# Optimum load for material implication from two node voltages

## Problem

Two identical model TiO$_2$ cells, the input P and the target Q, share a node grounded through a load $R_G$. The free terminal of P is held at the conditioning voltage $V_c$ = 1 V, that of Q at the set voltage $V_s$ = 1.5 V. Each cell is assumed ohmic, with resistance $R_\text{on}$ or $R_\text{off}>R_\text{on}$. Q is off, neither cell switches during a reading, and the node has no other current path.

With a test load $R_T$ = 10 kΩ, the node voltage is $V_0$ = 25 mV with P off and $V_1$ = 910 mV with P on. These data are made for the exercise and rounded to the millivolt. They carry independent errors of standard deviation $\sigma$ = 1 mV; $V_c$, $V_s$ and $R_T$ are taken as error-free.

(a) Infer both cell resistances.

(b) Find the load that maximises the contrast $\Delta=V_1-V_0$, and its limit for $R_\text{off}\gg R_\text{on}$.

(c) Propagate the errors to first order.

## Solution

**(a)** With $R_P$ the resistance of P, Kirchhoff's current law gives the node voltage

$$V=\frac{V_c/R_P+V_s/R_\text{off}}{1/R_P+1/R_\text{off}+1/R_G}.$$

At $R_G=R_T$, with $x=R_T/R_\text{off}$ and $y=R_T/R_\text{on}$,

$$V_0(1+2x)=(V_c+V_s)x,\qquad V_1(1+x+y)=V_cy+V_sx. \tag{1}$$

Solving,

$$x=\frac{V_0}{V_c+V_s-2V_0},\qquad y=\frac{V_1-x(V_s-V_1)}{V_c-V_1}.$$

Hence $R_\text{off}$ = 980 kΩ and $R_\text{on}$ = 0.996 kΩ.

**(b)** Define $\varepsilon=R_\text{on}/R_\text{off}$, $s=V_s/V_c$, $g=R_\text{on}/R_G$, $A=1+s\varepsilon$ and $B=(1+s)\varepsilon$. Then

$$\frac{\Delta}{V_c}=\frac{A}{1+\varepsilon+g}-\frac{B}{2\varepsilon+g}.$$

The derivative $d\Delta/dg$ has the sign of $\sqrt B\,(1+\varepsilon+g)-\sqrt A\,(2\varepsilon+g)$. This falls linearly with $g$, because $A-B=1-\varepsilon>0$. Its zero $g_*$, if positive, is therefore the single maximum:

$$g_*=\frac{(1+\varepsilon)\sqrt B-2\varepsilon\sqrt A}{\sqrt A-\sqrt B},\qquad \frac{\Delta_\text{max}}{V_c}=\frac{(\sqrt A-\sqrt B)^2}{1-\varepsilon}.$$

The inferred resistances give $R_*=R_\text{on}/g_*$ = 19.5 kΩ and $\Delta_\text{max}$ = 904 mV.

As $\varepsilon\to0$ at fixed $s$, $g_*/\sqrt B\to1$, so the optimum load approaches

$$\boxed{\tilde R=\sqrt{\frac{R_\text{on}R_\text{off}}{1+V_s/V_c}}}$$

For $R_G=t\tilde R$, that is $g=\sqrt B/t$, expansion at fixed $t$ gives the lost fraction of contrast

$$\ell=1-\frac{\Delta}{V_c}=\sqrt B\left(t+\frac1t\right)+O(\varepsilon). \tag{2}$$

Its leading term is smallest at $t=1$, where it equals

$$\tilde\ell=2\sqrt{\left(1+\frac{V_s}{V_c}\right)\frac{R_\text{on}}{R_\text{off}}}.$$

The load $R_G$ is varied in the figure, which compares the exact contrast with the leading-order result from (2) for the inferred resistances, $V_c$ = 1 V and $V_s$ = 1.5 V. The maximum at $R_*$ = 19.5 kΩ is broad: the test load of 10 kΩ already gives 885 mV of the possible 904 mV. The leading-order curve peaks at nearly the same load, $\tilde R$ = 19.8 kΩ, but underestimates the contrast, increasingly so away from the optimum.

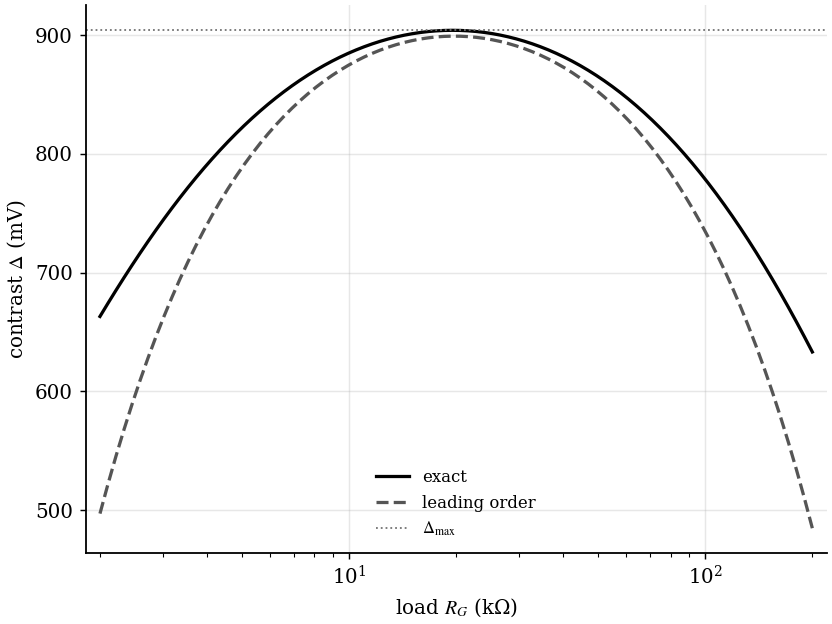

**(c)** Differentiating (1),

$$\frac{\delta x}{x}=a\,\delta V_0,\qquad \frac{\delta y}{y}=b\,\delta V_1-k\frac{\delta x}{x},$$

$$a=\frac{V_c+V_s}{V_0(V_c+V_s-2V_0)},\quad b=\frac{1+x+y}{y(V_c-V_1)},\quad k=\frac{x(V_s-V_1)}{y(V_c-V_1)}.$$

Here $a$ = 40.8 V$^{-1}$, $b$ = 12.2 V$^{-1}$ and $k$ = 0.00666. Since $\tilde R\propto(xy)^{-1/2}$ and $\tilde\ell\propto(x/y)^{1/2}$,

$$\frac{\delta\tilde R}{\tilde R}=-\frac{a(1-k)\,\delta V_0+b\,\delta V_1}{2},\qquad \frac{\delta\tilde\ell}{\tilde\ell}=\frac{a(1+k)\,\delta V_0-b\,\delta V_1}{2}.$$

The independent errors add in quadrature:

| Quantity | Relative standard deviation | Result for the model |
|---|---|---|
| $R_\text{off}$ | $\sigma a$ | (980 ± 40) kΩ |
| $R_\text{on}$ | $\sigma\sqrt{b^2+a^2k^2}$ | (0.996 ± 0.012) kΩ |
| $\tilde R$ | $\frac{\sigma}{2}\sqrt{b^2+a^2(1-k)^2}$ | (19.8 ± 0.4) kΩ |
| $\tilde\ell$ | $\frac{\sigma}{2}\sqrt{b^2+a^2(1+k)^2}$ | (10.1 ± 0.2) % |

The reading $V_0$ supplies 92 % of the variance of $\tilde R$, and $\tilde R$ differs from $R_*$ by less than one standard deviation.

By (2), the leading loss is $\tilde\ell\cosh(\ln t)$, so a load error enters this term at second order in $\ln t$. Changing $\ln t$ from zero to the relative standard deviation of $\tilde R$ raises the leading term of the lost contrast, $V_c\tilde\ell\cosh(\ln t)$, by 0.023 mV.

The data were generated from the assumed values $R_\text{on}$ = 1 kΩ and $R_\text{off}$ = 1000 kΩ. Each inferred resistance lies within one standard deviation of its generating value.